\section*{Pinch limit for hydrogen in countercurrent stepwise reduction}

An oxide moves down a reactor and leaves as metal, while dry hydrogen moves up and leaves carrying water. I want the smallest amount of hydrogen that can reduce a given amount of oxide completely. With steps numbered from the metal upward, the result to be derived is
\begin{equation}
G\ \ge\ G^{*}=\max_{j}\;(o_1+\dots+o_j)\,\frac{1+K_j}{K_j}.
\label{eq:claim}
\end{equation}
Here $o_j$ is the oxygen removed in step $j$, $K_j$ is the equilibrium ratio $p_{\mathrm{H_2O}}/p_{\mathrm{H_2}}$ of that step, and $G$ is the hydrogen fed. Both $o_j$ and $G$ are in moles for the same amount of oxide.

\section*{Premises and conventions}

I fix an amount of oxide, the basis, and refer every amount to it. Thus $G$ is the number of moles of hydrogen that enter while one basis of oxide enters.

The solid passes through phases $A_m, A_{m-1},\dots,A_1,A_0$, where $A_m$ is the feed and $A_0$ the metal. The symbol $A_j$ stands for the amount of phase $j$ that holds all the metal atoms of the basis. Step $j$ turns $A_j$ into $A_{j-1}$ and removes $o_j>0$ moles of oxygen atoms. The oxygen content of $A_j$ is therefore
\begin{equation}
S_j=o_1+o_2+\dots+o_j,\qquad S_0=0 .
\label{eq:S}
\end{equation}

The premises are these.
\begin{enumerate}
\item The reactor is in a steady state at one temperature $T$. Each cross-section has one gas composition, and gas and solid are carried by their flows without mixing along the axis.
\item The gas is an ideal mixture of H$_2$ and H$_2$O. Oxygen leaves the solid through $\mathrm{H_2}+\mathrm{O(solid)}\to\mathrm{H_2O}$ alone, and the solid retains no hydrogen.
\item The phases $A_j$ are pure solids of fixed composition, with unit activity.
\item Reduction goes through the steps in order: no part of the solid jumps over a phase. Different parts of the solid may be at different steps in the same cross-section.
\item Reaction rates per length are finite, so the mean oxygen content of the solid varies continuously along the reactor.
\item Each intermediate phase is stable against disproportionation into its two neighbours.
\end{enumerate}

\section*{Equilibrium and direction of one step}

I write step $j$ for one mole of oxygen atoms:
\begin{equation}
\frac{1}{o_j}A_j+\mathrm{H_2}\ \longrightarrow\ \frac{1}{o_j}A_{j-1}+\mathrm{H_2O}.
\label{eq:step}
\end{equation}
One mole of gas is consumed and one is formed, so the standard pressure cancels. With $r=p_{\mathrm{H_2O}}/p_{\mathrm{H_2}}$ the reaction Gibbs energy is
\begin{equation}
\Delta G_j=\Delta G_j^{\circ}+RT\ln r .
\label{eq:dG}
\end{equation}
It vanishes at
\begin{equation}
r=K_j=\exp\!\left(-\frac{\Delta G_j^{\circ}}{RT}\right),
\label{eq:K}
\end{equation}
and substitution of this constant gives $\Delta G_j=RT\ln(r/K_j)$. At fixed temperature and pressure a net reaction must lower the Gibbs energy. Step $j$ therefore runs forward at $r<K_j$ and backward at $r>K_j$.

For the balance I need the water fraction of the gas,
\begin{equation}
x=\frac{p_{\mathrm{H_2O}}}{p_{\mathrm{H_2}}+p_{\mathrm{H_2O}}}=\frac{r}{1+r}.
\label{eq:x}
\end{equation}
Since $dx/dr=1/(1+r)^2>0$, the order of two gases is the same in $x$ as in $r$. The condition for a forward step becomes
\begin{equation}
x<x_j,\qquad x_j=\frac{K_j}{1+K_j}.
\label{eq:xj}
\end{equation}

The constants of neighbouring steps are ordered. I subtract reaction (\ref{eq:step}) for step $j+1$ from the same reaction for step $j$. The gases cancel, and what remains is
\begin{equation}
\left(\frac1{o_j}+\frac1{o_{j+1}}\right)A_j\ \longrightarrow\ \frac1{o_j}A_{j-1}+\frac1{o_{j+1}}A_{j+1}.
\label{eq:disp}
\end{equation}
This is the disproportionation of phase $j$. Its standard Gibbs energy is
\begin{equation}
\Delta G_j^{\circ}-\Delta G_{j+1}^{\circ}=RT\ln\frac{K_{j+1}}{K_j}.
\label{eq:order}
\end{equation}
By premise 6 it is positive, hence $K_1<K_2<\dots<K_m$ and also $x_1<x_2<\dots<x_m<1$. The step that yields metal demands the driest gas.

\section*{Oxygen balance}

Let $z$ be the height above the metal outlet, $n(z)$ the mean oxygen content of the solid at $z$ per basis, and $x(z)$ the water fraction of the gas there. Each mole of hydrogen consumed is replaced by one mole of water, so the total gas flow is $G$ at every height.

I draw a control volume from the metal outlet to height $z$. Through its upper face the solid brings in $n(z)$ moles of oxygen atoms and the gas carries out $Gx(z)$. Through its lower face neither stream carries oxygen, because the solid leaves as metal and the hydrogen enters dry. In the steady state nothing accumulates, so
\begin{equation}
G\,x(z)=n(z).
\label{eq:line}
\end{equation}
In terms of the pressure ratio this reads
\begin{equation}
r(z)=\frac{n(z)}{G-n(z)}.
\label{eq:rline}
\end{equation}
The gas at height $z$ thus contains the water from all oxygen that the solid still has to lose below $z$. This is why the sum $S_j$ enters the limit, and not the single amount $o_j$.

\section*{No smaller amount can suffice}

Suppose the reduction is complete with some flow $G$. Then every step $j$ takes place somewhere. Let $z_j$ be the upper edge of the region in which phase $A_{j-1}$ is present.

Above $z_j$ there is no $A_{j-1}$. By premise 4 there is no phase with a lower index either, since it could have formed through $A_{j-1}$ alone. All metal atoms above $z_j$ thus belong to phases with index $j$ or higher. The oxygen content per basis is then at least $S_j$, and by continuity
\begin{equation}
n(z_j)\ge S_j .
\label{eq:nge}
\end{equation}

The solid arrives at $z_j$ without $A_{j-1}$ and contains it below. Step $j$ therefore runs forward at heights arbitrarily close to $z_j$, and at those heights $x<x_j$. By equation (\ref{eq:line}) $x$ is as continuous as $n$, which gives
\begin{equation}
x(z_j)\le x_j .
\label{eq:xle}
\end{equation}
I join the two inequalities through the balance:
\begin{equation}
\frac{S_j}{G}\le\frac{n(z_j)}{G}=x(z_j)\le x_j=\frac{K_j}{1+K_j}.
\label{eq:chain}
\end{equation}
Solved for $G$, this is
\begin{equation}
G\ge G_j=S_j\,\frac{1+K_j}{K_j}=S_j+\frac{S_j}{K_j}.
\label{eq:Gj}
\end{equation}
It must hold for each $j$ from 1 to $m$, so $G$ is at least the largest $G_j$. That is the bound (\ref{eq:claim}). The argument used no rate law, and it allows the steps to overlap along the reactor.

The last form of equation (\ref{eq:Gj}) separates two demands. The first term, $S_j$, is the hydrogen that becomes water in steps 1 to $j$. The second, $S_j/K_j$, is the hydrogen that must remain unreacted so that step $j$ is not driven backward.

\section*{Any larger amount does suffice}

To show that the bound cannot be raised, I need one reactor that works for each $G>G^{*}$. I take a model of the rates in which the steps occupy separate zones. In zone $j$ the solid consists of $A_j$ and $A_{j-1}$, and step $j-1$ begins where step $j$ has ended. The rate per length is proportional to the distance from equilibrium:
\begin{equation}
\frac{dn}{dz}=k_j\,(x_j-x)=k_j\left(x_j-\frac{n}{G}\right),\qquad S_{j-1}\le n\le S_j,
\label{eq:rate}
\end{equation}
with a constant $k_j>0$. The derivative is positive because oxygen content rises toward the oxide inlet.

Within the zone $n\le S_j$, so
\begin{equation}
x_j-\frac nG\ \ge\ x_j-\frac{S_j}{G}\ >\ 0\qquad\text{for } G>G_j .
\label{eq:drive}
\end{equation}
The driving force stays positive up to the upper edge. No phase is oxidised back in this zone. The change of $A_{j-1}$ to $A_j$ would need $x>x_j$. The change of $A_j$ to $A_{j+1}$ would need $x>x_{j+1}$, and $x_{j+1}>x_j$.

Let $h$ be the height above the lower edge of the zone, where $n=S_{j-1}$. The linear equation (\ref{eq:rate}) has the solution
\begin{equation}
n(h)=Gx_j-(Gx_j-S_{j-1})\,e^{-k_jh/G}.
\label{eq:profile}
\end{equation}
The length $L_j$ of the zone follows from $n(L_j)=S_j$, or equally from integration of $dz=dn/[k_j(x_j-n/G)]$:
\begin{equation}
L_j=\frac{G}{k_j}\ln\frac{Gx_j-S_{j-1}}{Gx_j-S_j}.
\label{eq:L}
\end{equation}
For $G>G^{*}$ numerator and denominator are positive in every zone, so each $L_j$ is finite. Stacked in order, the zones form a reactor of finite length that takes the solid from $S_m$ to zero oxygen. Every $G>G^{*}$ is therefore attainable in this model, and by the preceding section no $G<G^{*}$ is attainable under any rate law that meets the premises. Hence $G^{*}$ is the greatest lower bound.

To see what happens at the bound itself, I write $G=(1+\varepsilon)G_j$ with $\varepsilon>0$. Since $G_jx_j=S_j$, the denominator in equation (\ref{eq:L}) is $\varepsilon S_j$ and the numerator is $o_j+\varepsilon S_j$. Hence
\begin{equation}
L_j=\frac{G}{k_j}\ln\!\left(1+\frac{o_j}{\varepsilon S_j}\right).
\label{eq:Leps}
\end{equation}
As $\varepsilon\to0$ the length grows without limit, as $\ln(1/\varepsilon)$. The gas then reaches equilibrium with step $j$ at the upper edge of its zone, and this point is the pinch. With the linear rate law, $G=G^{*}$ is the limit of an infinitely long reactor.

\section*{Consequences}

\paragraph{A line under a staircase.}
In the plane with coordinates $n$ and $x$ the balance (\ref{eq:line}) is a straight line through the origin with slope $1/G$. For separate zones the equilibrium fraction is a staircase, with height $x_j$ for $S_{j-1}<n\le S_j$. The line rises along each tread, so it comes closest to that tread at its right end $(S_j,x_j)$. It stays on or below the staircase exactly when $1/G\le x_j/S_j$ for all $j$, which is again the bound (\ref{eq:claim}).

\paragraph{Which step sets the limit.}
Along the sequence $S_j$ rises while $1+1/K_j$ falls, so the order of the $K_j$ alone does not locate the pinch. For two steps I compare $G_1$ with $G_2$. Step 1 sets the limit if $S_1(1+1/K_1)>S_2(1+1/K_2)$. Solved for $K_1$ with $S_2-S_1=o_2$, this condition is
\begin{equation}
K_1<K_{\mathrm c}=\frac{S_1K_2}{S_2+o_2K_2}.
\label{eq:Kc}
\end{equation}
At $K_1=K_{\mathrm c}$ both steps are pinched at once. At $K_1>K_{\mathrm c}$ the pinch lies at the upper edge of zone 2, which is the oxide inlet.

\paragraph{Use of the hydrogen.}
The fraction of the feed that leaves as water is $S_m/G$. Its upper limit is
\begin{equation}
\frac{S_m}{G^{*}}=\min_j\frac{S_m}{S_j}\,x_j\ \le\ x_m .
\label{eq:eta}
\end{equation}
The inequality comes from the member $j=m$. Since $x_m<1$, some hydrogen leaves unreacted.

\paragraph{Comparison with a stirred gas.}
Let the same steady feeds meet in a vessel whose gas has one composition throughout. Complete reduction puts $S_m$ moles of water into $G$ moles of gas, so $x=S_m/G$ everywhere. All steps must run in this gas, and the strictest condition is $x\le x_1$. The requirement is
\begin{equation}
G\ge G_{\mathrm{mix}}=S_m\,\frac{1+K_1}{K_1}.
\label{eq:mix}
\end{equation}
For every $j$ I have $S_j\le S_m$ and $x_j\ge x_1$, so $G_j=S_j/x_j\le S_m/x_1=G_{\mathrm{mix}}$. With two or more steps at least one of the two inequalities is strict for each $j$, and then $G^{*}<G_{\mathrm{mix}}$. The saving arises because the driest gas meets the step that needs it, while the wet gas meets the higher oxides.

\paragraph{Moist feed gas.}
If the entering gas already has a water fraction $x_0$ and $G$ denotes its total moles, the control volume gains $Gx_0$ through its lower face. The balance becomes $x=x_0+n/G$. The argument that led to equation (\ref{eq:chain}) now gives $x_0+S_j/G\le x_j$, so
\begin{equation}
G\ge\max_j\frac{S_j}{x_j-x_0},\qquad x_0<x_1 .
\label{eq:moist}
\end{equation}
The second condition is necessary because $S_1>0$, and by the order of the $x_j$ it makes all denominators positive. At $x_0=0$ the dry result returns.

\section*{Numerical illustration: Co$_3$O$_4$ through CoO to cobalt}

The basis is one mole of Co$_3$O$_4$, and the temperature is 800 K. The steps, numbered from the metal, are
\begin{equation}
\begin{aligned}
j=1:&\quad \mathrm{3\,CoO+3\,H_2\to 3\,Co+3\,H_2O},\\
j=2:&\quad \mathrm{Co_3O_4+H_2\to 3\,CoO+H_2O}.
\end{aligned}
\label{eq:co}
\end{equation}
Thus $o_1=3$, $o_2=1$, $S_1=3$ and $S_2=4$. For the standard Gibbs energies per mole of oxygen atoms I use assumed values: $-\Delta G_1^{\circ}$ is 26 kJ/mol and $-\Delta G_2^{\circ}$ is 140 kJ/mol. The numbers below therefore belong to a model oxide with the stoichiometry of the cobalt oxides. They are not measured properties of cobalt.

Equations (\ref{eq:K}) and (\ref{eq:Gj}) give the following.
\begin{center}
\begin{tabular}{cccc}
step $j$ & $S_j$ (mol) & $\ln K_j$ & $G_j$ (mol)\\
\hline
1 & 3 & 3.91 & 3.06\\
2 & 4 & 21.0 & 4
\end{tabular}
\end{center}
The constants satisfy $K_1<K_2$, so the intermediate oxide of the model is stable as premise 6 requires. The larger entry belongs to step 2, hence
\begin{equation}
G^{*}=G_2=S_2+\frac{S_2}{K_2}.
\label{eq:final}
\end{equation}
It exceeds the stoichiometric 4 mol by 2.89 nmol. The pinch lies at the oxide inlet. At the upper edge of zone 1 the limiting flow gives a pressure ratio of 3.00, whereas equilibrium of step 1 would allow $K_1$ = 49.8. The step to the metal is not pinched.

This location does not hinge on the precise value assumed for step 1. Equation (\ref{eq:Kc}) gives $K_{\mathrm c}$ = 3.00, which corresponds to $-\Delta G_1^{\circ}$ = 7.31 kJ/mol. For any value between this one and the assumed $-\Delta G_2^{\circ}$, the limit is still $G_2$.

The comparison of $G_1$ with $G_2$ that leads to equation (\ref{eq:Kc}) is plotted here against $-\Delta G_1^{\circ}$ for the model oxide, with the temperature held at 800 K and $-\Delta G_2^{\circ}$ at 140 kJ/mol. The higher of the two curves is the limit $G^{*}$. It falls along $G_1$ until the curves cross at 7.31 kJ/mol, and from there on it stays at the constant $G_2$.

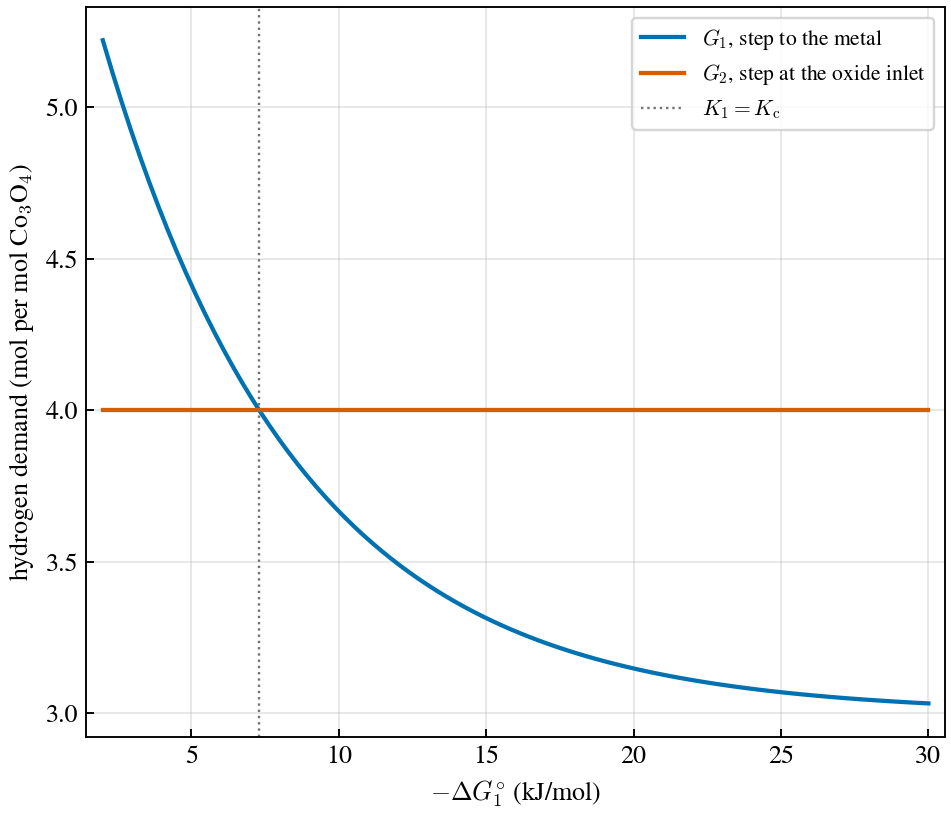

In a stirred gas the same model needs $G_{\mathrm{mix}}$ = 4.08 mol per mole of Co$_3$O$_4$. To convert to a mass of feed I take atomic masses of 58.933 amu for cobalt and 15.999 amu for oxygen. Then 1 kg of Co$_3$O$_4$ is 4.15 mol. The countercurrent limit for this feed is 16.61 mol of hydrogen, and the stirred gas needs 16.94 mol.

Finally I check a flow above the limit, $G$ = 4.2 mol per mole of Co$_3$O$_4$. Equation (\ref{eq:rline}) gives pressure ratios of 2.50 at the upper edge of zone 1 and 20 at the oxide inlet. Both lie below the equilibrium ratios of their steps. The remaining driving forces $RT\ln(K_j/r)$ at these two points are 19.9 kJ/mol and 120 kJ/mol. With the linear rate law the scaled zone lengths $k_jL_j/G$ are 1.30 for step 1 and 1.79 for step 2. Both are finite, and the fraction of hydrogen converted to water is 95.2\,\%.